# Nucleation-limited switching with a Lorentzian spread of log times

## Statement

A ferroelectric film is switched by a uniform field $E>0$ along $+z$. Frozen dipoles, placed at random and pointing up or down with equal probability, add a local field $h$ that varies from region to region. Let $n$ be the number density of the dipoles, $p$ the magnitude of their moment, $\varepsilon$ the relative permittivity, $E_a$ the activation field, $t_\infty$ the switching time in the limit of infinite field, and $m$ the Avrami exponent. Define

$$G=\frac{8\pi^2}{9\sqrt3}\,\frac{np}{4\pi\varepsilon_0\varepsilon},\qquad t_1=t_\infty e^{E_a/E},\qquad w=\frac{E_aG}{E^2}.$$

Under premises 1 to 4 below:

**(a)** The local field has the Cauchy (Lorentzian) density $\rho(h)=\dfrac{G}{\pi(G^2+h^2)}$, whose half-width at half-maximum is $G$.

**(b)** To first order in $h/E$, the logarithm of the local switching time $t_0$ is Lorentzian, with centre $\ln t_1$ and half-width $w$.

**(c)** The switched volume fraction $q(t)$ obeys, at every $t>0$,

$$\left|\,q(t)-\left[\frac12+\frac1\pi\arctan\frac{\ln(t/t_1)}{w}\right]\right|\le\frac1\pi\left[\arctan\frac GE+\frac{\kappa}{mw}\right],$$

where $\kappa=\gamma+2\int_1^\infty v^{-1}e^{-v}\,dv$ = 1.016 and $\gamma$ is Euler's constant.

The arctangent law is therefore the limit of $q(t)$ for $G/E\to0$ and $mw\to\infty$. Since $w=(E_a/E)(G/E)$, the two conditions together read

$$\frac{E}{mE_a}\ll\frac GE\ll1 .$$

## Premises and conventions

SI units are used, and $\ln$ is the natural logarithm. Fields are components along $z$.

1. **Dipoles.** The dipoles are points at independent, uniformly distributed positions in an unbounded, isotropic, linear medium. Their moments are $+p$ or $-p$ along $z$, independently and with probability 1/2 each. They keep position and sign during switching. Here $p$ is the effective moment, defined by the field that one up dipole produces at distance $r$ and polar angle $\theta$:
$$h_1=\frac{b(\theta)}{r^3},\qquad b(\theta)=A\,(3\cos^2\theta-1),\qquad A=\frac{p}{4\pi\varepsilon_0\varepsilon}.$$
2. **Regions.** The film consists of many regions of equal volume that switch independently of each other. Each has one value of $h$, and the distribution of $h$ over the regions is its probability distribution at a random point.
3. **Local time.** A region with total field $E+h>0$ has the characteristic time $t_0=t_\infty\exp[E_a/(E+h)]$. A region with $E+h\le0$ does not switch, which is written $t_0=\infty$. The parameters $t_\infty$ and $E_a$ are common to all regions.
4. **Local kinetics.** The expected switched fraction of a region at time $t$ after the field is applied is $1-\exp[-(t/t_0)^m]$, with $m>0$.

## Proof of (a): the local field

Place $N=nV$ dipoles in a ball of volume $V$ centred on the observation point. The characteristic function of the field of one dipole is an average over its position and its sign. The sign average cancels the sine part of $e^{ikh_1}$ and leaves

$$\langle e^{ikh_1}\rangle=1-\frac1V\int_V\left[1-\cos\frac{k\,b(\theta)}{r^3}\right]d^3r .$$

The dipoles are independent, so the characteristic function of their total field is the $N$th power of this expression. The bracket is bounded at small $r$ and falls as $r^{-6}$ at large $r$, so its integral converges as $V\to\infty$. With $N=nV$ the power tends to an exponential:

$$\langle e^{ikh}\rangle=e^{-nI(k)},\qquad I(k)=\int\left[1-\cos\frac{k\,b(\theta)}{r^3}\right]d^3r .$$

**Radial part.** At fixed $\theta$ put $u=|k\,b|/r^3$. Then $r^2dr=-\tfrac13|k\,b|\,u^{-2}du$, and

$$\int_0^\infty\left[1-\cos\frac{k\,b}{r^3}\right]r^2dr=\frac{|k\,b|}{3}\int_0^\infty\frac{1-\cos u}{u^2}\,du .$$

Integration by parts gives

$$\int_0^\infty\frac{1-\cos u}{u^2}\,du=\left[-\frac{1-\cos u}{u}\right]_0^\infty+\int_0^\infty\frac{\sin u}{u}\,du=0+\frac\pi2 .$$

The radial integral is thus $\pi|k\,b|/6$.

**Angular part.** Let $v=\cos\theta$. The function $3v^2-1$ changes sign at $v=1/\sqrt3$, and its integral from 0 to 1 vanishes. The negative and positive parts on this interval therefore have equal magnitude:

$$\int_0^{1/\sqrt3}(1-3v^2)\,dv=\left[v-v^3\right]_0^{1/\sqrt3}=\frac{2}{3\sqrt3}.$$

There are two such parts for $v>0$ and two for $v<0$, so

$$\int_{-1}^{1}|3v^2-1|\,dv=\frac{8}{3\sqrt3}.$$

**Assembly.** The azimuthal integral contributes $2\pi$. Hence

$$nI(k)=n\cdot\frac{\pi A|k|}{6}\cdot2\pi\cdot\frac{8}{3\sqrt3}=\frac{8\pi^2}{9\sqrt3}\,nA\,|k|=G|k| .$$

The inverse Fourier transform gives the density:

$$\rho(h)=\frac1\pi\int_0^\infty e^{-Gk}\cos(kh)\,dk=\frac{G}{\pi(G^2+h^2)} .$$

This proves (a).

## Proof of (b): the logarithm of the local time

For $|h|\ll E$, expansion of premise 3 to first order in $h$ gives

$$\ln t_0=\ln t_\infty+\frac{E_a}{E+h}\simeq\ln t_1-\frac{E_a}{E^2}\,h .$$

A linear function of a Cauchy variable is again a Cauchy variable. The factor $E_a/E^2$ turns the half-width $G$ into $w=E_aG/E^2$, and the minus sign has no effect because $\rho$ is even. This proves (b).

Write $y=\ln(t/t_1)$. The linearised probability that $t_0\le t$ is

$$L(y)=\frac12+\frac1\pi\arctan\frac yw .$$

## Proof of (c), first part: the error of linearisation

Let $C(y)$ be the probability that $t_0\le t$ without linearisation. For $t\le t_\infty$ it is zero, because a finite positive total field gives $t_0>t_\infty$. For $t>t_\infty$, the condition $t_0\le t$ means $E+h\ge E_a/\ln(t/t_\infty)$. Since $\ln(t/t_\infty)=E_a/E+y$, this is $h\ge h_*$ with

$$h_*=\frac{E_a}{E_a/E+y}-E=-\frac{E^2y}{E_a+Ey}.$$

The Cauchy density gives the probability $\tfrac12-\tfrac1\pi\arctan(h_*/G)$. With $g=G/E$ and $u=y/w$, one has $Ey/E_a=gu$, and therefore

$$C(y)=\frac12+\frac1\pi\arctan\frac{u}{1+gu}\qquad(1+gu>0).$$

In this range the arguments $u$ and $u/(1+gu)$ have the same sign, so the difference of their arctangents lies between $-\pi/2$ and $\pi/2$. The tangent of that difference is

$$\frac{u-\dfrac{u}{1+gu}}{1+\dfrac{u^2}{1+gu}}=\frac{g\,u^2}{1+gu+u^2},$$

which is at least 0 and less than $g$. Hence $0\le L-C\le\tfrac1\pi\arctan g$.

In the remaining range, $u\le-1/g$, one has $C=0$ and

$$L\le\frac12-\frac1\pi\arctan\frac1g=\frac1\pi\arctan g .$$

The same bound thus holds for all $y$.

## Proof of (c), second part: the error of the step

By premises 2 and 4, $q(t)$ is the average of $1-\exp[-(t/t_0)^m]$ over the distribution of $t_0$. Introduce a random variable $\xi$, independent of $h$, with

$$P(\xi\le s)=1-\exp(-e^s).$$

Setting $s=m\ln(t/t_0)$ shows that

$$1-e^{-(t/t_0)^m}=P\!\left(\xi\le m\ln\frac t{t_0}\right)=P\!\left(\ln t_0\le\ln t-\frac\xi m\right).$$

Averaging over $t_0$ gives

$$q(t)=\left\langle C\!\left(y-\frac\xi m\right)\right\rangle_\xi .$$

Replacing $C$ by $L$ changes this average by at most $\tfrac1\pi\arctan g$. The slope of $L$ is

$$L'(y)=\frac{w}{\pi(w^2+y^2)}\le\frac1{\pi w},$$

so replacing $L(y-\xi/m)$ by $L(y)$ changes the average by at most $\langle|\xi|\rangle/(\pi mw)$.

It remains to find $\langle|\xi|\rangle$. The variable $X=e^\xi$ has density $e^{-X}$ for $X>0$, so $\langle\xi\rangle=\int_0^\infty e^{-X}\ln X\,dX=-\gamma$. With $\xi^+=\max(\xi,0)$,

$$\langle\xi^+\rangle=\int_0^\infty P(\xi>s)\,ds=\int_0^\infty\exp(-e^s)\,ds=\int_1^\infty\frac{e^{-v}}{v}\,dv .$$

Since $|\xi|=-\xi+2\xi^+$, the mean is $\langle|\xi|\rangle=\kappa$. Adding the two errors proves (c). $\blacksquare$

## Illustration: a model SrBi$_2$Ta$_2$O$_9$ memory cell

A voltage of 2 V is applied across a film of thickness 100 nm, with its polar axis taken normal to the electrodes. The material parameters are assumed, so the results are those of the model cell:

| Assumed parameter | Value |
|---|---|
| Relative permittivity $\varepsilon$ | 100 |
| Dipole density $n$ | 8 × 10¹⁹ cm$^{-3}$ |
| Charge separation $\ell$, with $p=e\ell$ and $e$ the elementary charge | 0.4 nm |
| Activation field $E_a$ | 4 × 10⁸ V/m |
| Limiting time $t_\infty$ | 10⁻¹³ s |
| Avrami exponent $m$ | 2 |

**Widths.** The applied field is $E$ = 2.00 × 10⁷ V/m, and the half-width of the local field is $G$ = 2.33 × 10⁶ V/m. Their ratio is $G/E$ = 0.117. The log-time half-width is $w$ = 2.33, which gives $mw$ = 4.67.

**Times.** The centre of the distribution is $t_1$ = 4.85 × 10⁻⁵ s. Because $\arctan(\pm1)=\pm\pi/4$, the arctangent law reaches 1/4 at $t_1e^{-w}$ = 4.70 × 10⁻⁶ s and 3/4 at $t_1e^{w}$ = 5.01 × 10⁻⁴ s.

**Switched fraction.** For a pulse of 10⁻³ s, $\ln(t/t_1)$ = 3.03, and the arctangent law gives a switched fraction of 0.791.

**Check against the premises.** With $r=E/(E+h)$ as the integration variable, the average without linearisation or step approximation is

$$q(t)=\int_0^\infty\frac{g}{\pi\,[g^2r^2+(1-r)^2]}\left\{1-\exp\!\left[-\left(\frac{t}{t_\infty}\right)^{m}e^{-mrE_a/E}\right]\right\}dr .$$

Its numerical value is 0.778. The two fractions differ by 0.013, within the bound of 0.106 given by (c).

The arctangent law is compared with the full average $q(t)$ as the time $t$ varies, with the voltage held at 2 V, the thickness at 100 nm and the material parameters at their tabulated values. The full average lies slightly above the arctangent law around $t_1$ and below it in both tails.

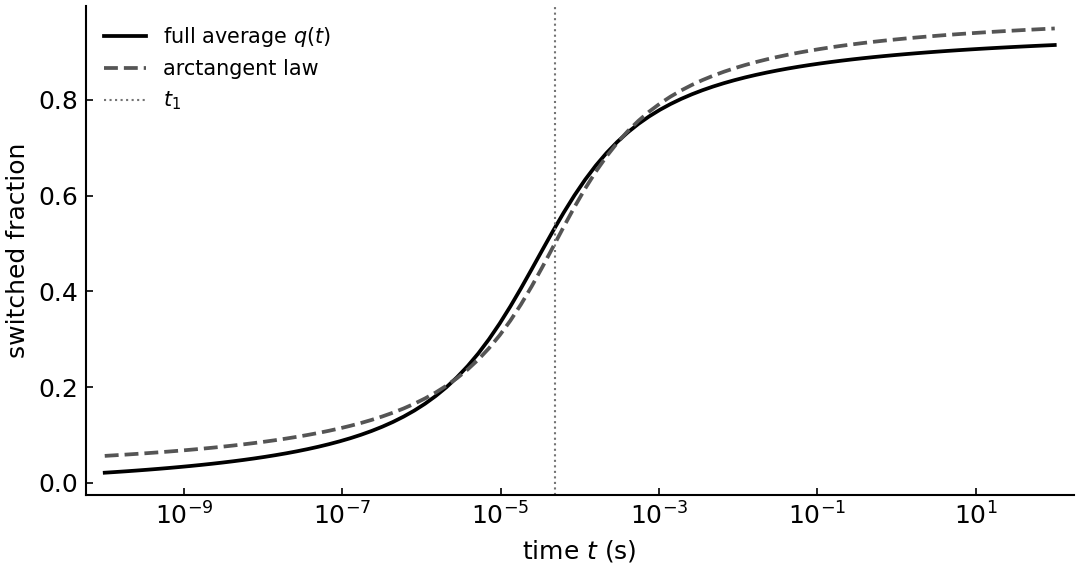

